# Equilibrium defect density and the free energy a defect target demands

A target density $n_t$ of dilute, independent defects, with one possible site per area $A_s$, requires a defect free energy

$$F_d \ge kT\ln\frac{1}{n_tA_s}.$$

This page derives the condition from site statistics, finds its limits and crossovers, and applies it to a model of solvent-annealed PS-b-PDMS cylinders near room temperature.

## Premises and conventions

- The cylinders lie in the film plane on a template that fixes their spacing. The film divides into sites of lateral area $A_s$, each holding zero or one defect.
- A defect is a compact dislocation pair. It has no net Burgers vector, so it can appear alone. Defects on different sites do not interact.
- $F_d$ is the free energy of a site with a defect minus that of a perfect site, at fixed temperature, lateral area, polymer amount and solvent activity. It includes the entropy of the defect's internal shapes. It excludes the entropy of choosing a site, which the counting below supplies.
- The defect population reaches equilibrium in the swollen film. Drying then preserves the number of defects and the lateral area.

The last premise makes $F_d$ a property of the swollen film, even when defects are counted after drying.

## Dimensional analysis

The density $n$ can depend on $A_s$, $F_d$ and $kT$. These four quantities involve two independent dimensions, length and energy, so they form two dimensionless groups:

$$\theta=nA_s,\qquad f=\frac{F_d}{kT},\qquad \theta=\Phi(f).$$

At fixed $f$, the density therefore scales as $1/A_s$. Statistical mechanics supplies $\Phi$. A perfect site has weight 1 and a defective site has weight $e^{-f}$, so the mean occupancy is

$$\theta=\frac{e^{-f}}{1+e^{-f}}=\frac{1}{e^{f}+1}.$$

## Large and small defect free energy

**Large positive $f$.** Expanding in $e^{-f}$ gives

$$n=\frac{1}{A_s}\left(e^{-f}-e^{-2f}+\dots\right).$$

The first term is the dilute law. The second is the leading correction for the rule that a site holds at most one defect. The dilute law overestimates $n$ by the relative amount $(e^{-f}-\theta)/\theta=e^{-f}$. A relative error of 0.01 is thus reached at $f=$ 4.61.

**Small $|f|$.** Expanding about zero gives

$$n=\frac{1}{A_s}\left(\frac12-\frac f4+\frac{f^3}{48}+\dots\right).$$

Defective and perfect sites are equally likely at $f=0$.

**Crossover.** The leading forms $e^{-f}$ and $1/2$ meet at $f=\ln2$. The full occupancy there is $1/3$.

**Large negative $f$.** The occupancy approaches one as $\theta=1-e^{f}+\dots$, so the density saturates at $1/A_s$.

## Target density and site area

Define $x=n_tA_s$. Because $\theta$ decreases with $f$, the requirement $n\le n_t$ for $0<x<1$ is equivalent to

$$F_d\ge kT\Lambda,\qquad \Lambda=\ln\frac{1-x}{x}.$$

The target and the site area enter through their product, so they share the same regimes.

**Small $x$.**

$$\Lambda=\ln\frac1x-x-\frac{x^2}{2}-\dots$$

The first term is the dilute criterion. The corrections are negative, so a film that meets the dilute criterion also meets the full one. In the dilute limit, lowering $n_t$ or $A_s$ by a factor of ten raises the required free energy by $kT\ln10$.

**Near half filling.** With $y=\tfrac12-x$,

$$\Lambda=4y+\frac{16y^3}{3}+\dots$$

The required free energy changes sign at $x=1/2$. This puts the crossover at $n_t=1/(2A_s)$ for fixed site area, or at $A_s=1/(2n_t)$ for fixed target.

**Large $x$.** As $x$ approaches one from below, $\Lambda=\ln(1-x)+(1-x)+\dots$, which tends to minus infinity. For $x\ge1$ every finite $F_d$ meets the target, because $n<1/A_s$.

## Temperature

Take the linear law $F_d=U-TS$ at fixed polymer fraction, with constant $U>0$ and constant $S$.

**Low temperature.** With $w=e^{S/k}e^{-U/kT}$, the density is

$$n=\frac{1}{A_s}\left(w-w^2+\dots\right).$$

A positive $S$ multiplies the dilute density by $e^{S/k}$.

**High temperature.** Expanding in $U/kT$ gives

$$\theta=\theta_\infty-\theta_\infty(1-\theta_\infty)\frac{U}{kT}+\dots,\qquad \theta_\infty=\frac{1}{1+e^{-S/k}}.$$

**Crossover.** For $S>0$, half filling occurs at $T=U/S$. For $S\le0$, $F_d$ stays positive at every temperature, and $U/k$ sets the temperature scale of the expansion.

The target sets an upper temperature whenever $S+k\Lambda>0$:

$$T\le T_{\max}=\frac{U}{S+k\Lambda}.$$

The local sensitivity follows from $d\ln\theta/df=-(1-\theta)$:

$$\frac{d\ln n}{dT}=(1-\theta)\frac{U}{kT^2}.$$

In the dilute limit, $kT^2/U$ is therefore the first-order temperature rise that multiplies the density by $e$.

## Solvent swelling

Let $\phi$ be the polymer volume fraction during annealing. The model assumes that both coefficients of the linear law scale as $\phi^q$ with $q>0$, so that

$$f(\phi)=f_1\phi^q,\qquad f_1=\frac{U_1-TS_1}{kT}>0.$$

The subscript 1 denotes the unswollen film, $\phi=1$.

**Weak swelling.** With solvent fraction $s=1-\phi$, the dilute density obeys

$$\ln\frac{n(\phi)}{n(1)}=f_1\left[qs-\frac{q(q-1)}{2}s^2+\dots\right].$$

The density begins to rise exponentially on the scale $s_e=1/(qf_1)$. A large $f_1$ gives a low density, but it also makes the density sensitive to solvent.

**Strong swelling.** In the formal limit $\phi\to0$ of the assumed law,

$$\theta=\frac12-\frac{f_1\phi^q}{4}+\dots$$

The dilute and half-filled forms meet where $f=\ln2$, at $\phi_\times=(\ln2/f_1)^{1/q}$.

For $0<\Lambda\le f_1$, the target permits

$$\phi\ge\phi_{\min}=\left(\frac{\Lambda}{f_1}\right)^{1/q}.$$

If $\Lambda>f_1$, no polymer fraction up to one meets the target at that temperature.

## From mean density to a defect-free area

A limit on mean density differs from a limit on the probability that a given area has no defect. An area $A$ contains $M=A/A_s$ sites and is free of defects with probability $(1-\theta)^M$. Requiring this probability to be at least $Y$, with $0<Y<1$, gives

$$\frac{F_d}{kT}\ge-\ln\left(e^\varepsilon-1\right),\qquad \varepsilon=\frac{\ln(1/Y)}{M}.$$

**Small $\varepsilon$** (many sites or a high required probability):

$$-\ln(e^\varepsilon-1)=\ln\frac1\varepsilon-\frac{\varepsilon}{2}-\frac{\varepsilon^2}{24}+\dots$$

At fixed $Y$, the leading requirement grows as $kT\ln A$.

**Large $\varepsilon$** (few sites and a low required probability): the right-hand side becomes $-\varepsilon+e^{-\varepsilon}+\dots$. The requirement changes sign at $\varepsilon=\ln2$.

## Numbers for the model film

The calculation uses 298 K and a target of 0.01 cm$^{-2}$. The following parameters are assumed, so the results belong to the model and are not measured properties of PS-b-PDMS:

- site area $A_s=$ 400 nm²
- unswollen energy coefficient $U_1=$ 2.3 eV
- unswollen entropy coefficient $S_1/k=$ 10
- swelling exponent $q=$ 2

**Required free energy.** The product $n_tA_s$ is 4.00 × 10⁻¹⁴. It gives $\Lambda=$ 30.8, or a required free energy of 0.792 eV. In the dilute limit, each further factor of ten in the target costs 59.1 meV.

**Available free energy.** The unswollen film has $f_1=$ 79.6. Swelling reduces this as follows:

| Polymer fraction $\phi$ | $F_d/kT$ | Equilibrium density (cm$^{-2}$) | Meets target? |
|---|---|---|---|
| 1 | 79.6 | 6.97 × 10⁻²⁴ | yes |
| 0.8 | 50.9 | 1.92 × 10⁻¹¹ | yes |
| 0.7 | 39.0 | 2.93 × 10⁻⁶ | yes |
| 0.6 | 28.6 | 0.0908 | no |

The limiting polymer fraction is $\phi_{\min}=$ 0.623, equivalent to a solvent fraction of 0.377.

The plot below shows the equilibrium defect density against polymer fraction at 298 K, with $A_s=$ 400 nm², $U_1=$ 2.3 eV, $S_1/k=$ 10 and $q=$ 2 held fixed. The density climbs by many orders of magnitude as the polymer fraction falls, and it crosses the target at $\phi_{\min}$. Only films to the right of this crossing meet the target.

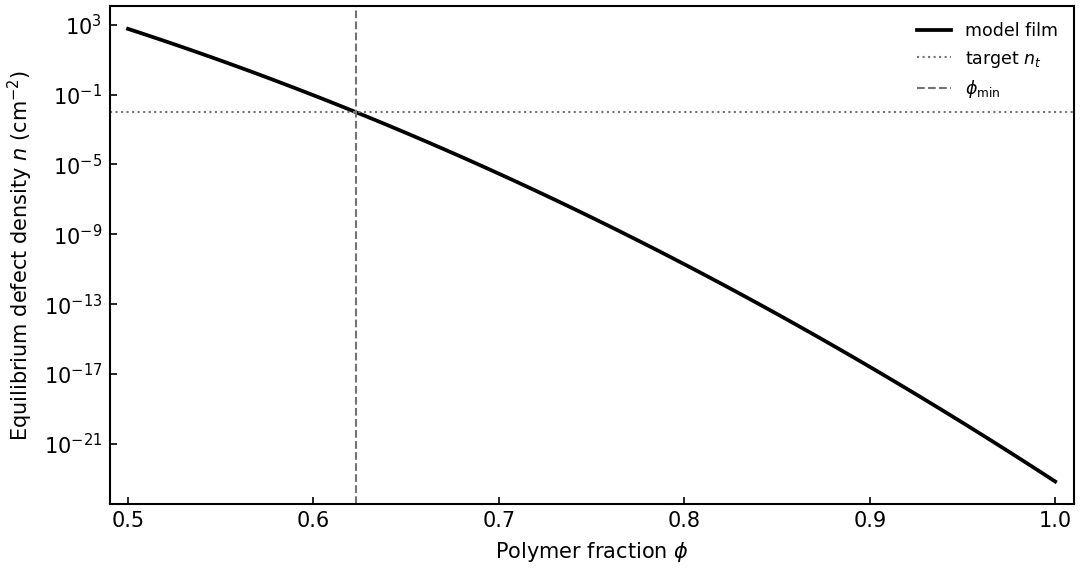

**Working point.** Take $\phi=$ 0.7. Using the unswollen free energy here would underestimate the density by a factor of 4.20 × 10¹⁷. The relevant $F_d$ is that of the film in which the defects equilibrate.

At this polymer fraction, the target sets $T_{\max}=$ 366 K. Warming the film by 10 K at fixed $\phi$ multiplies the density by 4.16. The first-order changes that each multiply the density by $e$ are a temperature rise of 6.79 K and a fall in polymer fraction of 0.00898.

**Defect-free area.** For an area of 1 cm² to be defect-free with probability 0.9, the requirement is $F_d/kT\ge$ 28.5, or 0.732 eV. This is less demanding than the mean-density target: it permits a mean of 0.105 defects in the area, against 0.0100 for the density target.

## Where the crossovers lie

| Parameter varied | Crossover condition | Value in the model |
|---|---|---|
| Defect free energy | $F_d=kT\ln2$ | 17.8 meV |
| Target density | $n_t=1/(2A_s)$ | 1.25 × 10¹¹ cm$^{-2}$ |
| Site area | $A_s=1/(2n_t)$ | 50 cm² |
| Temperature | $T=U/S$ | 2670 K, by formal extrapolation |
| Onset of swelling sensitivity | $1-\phi=1/(qf_1)$ | 0.00628 |
| Loss of diluteness by swelling | $\phi=(\ln2/f_1)^{1/q}$ | 0.0933, by formal extrapolation |
| Area at fixed $Y$ | $A=A_s\ln(1/Y)/\ln2$ | 60.8 nm², by formal continuation in $M$ |

The area in the last row is smaller than one site, so every whole number of sites lies on the side where the required $F_d$ is positive.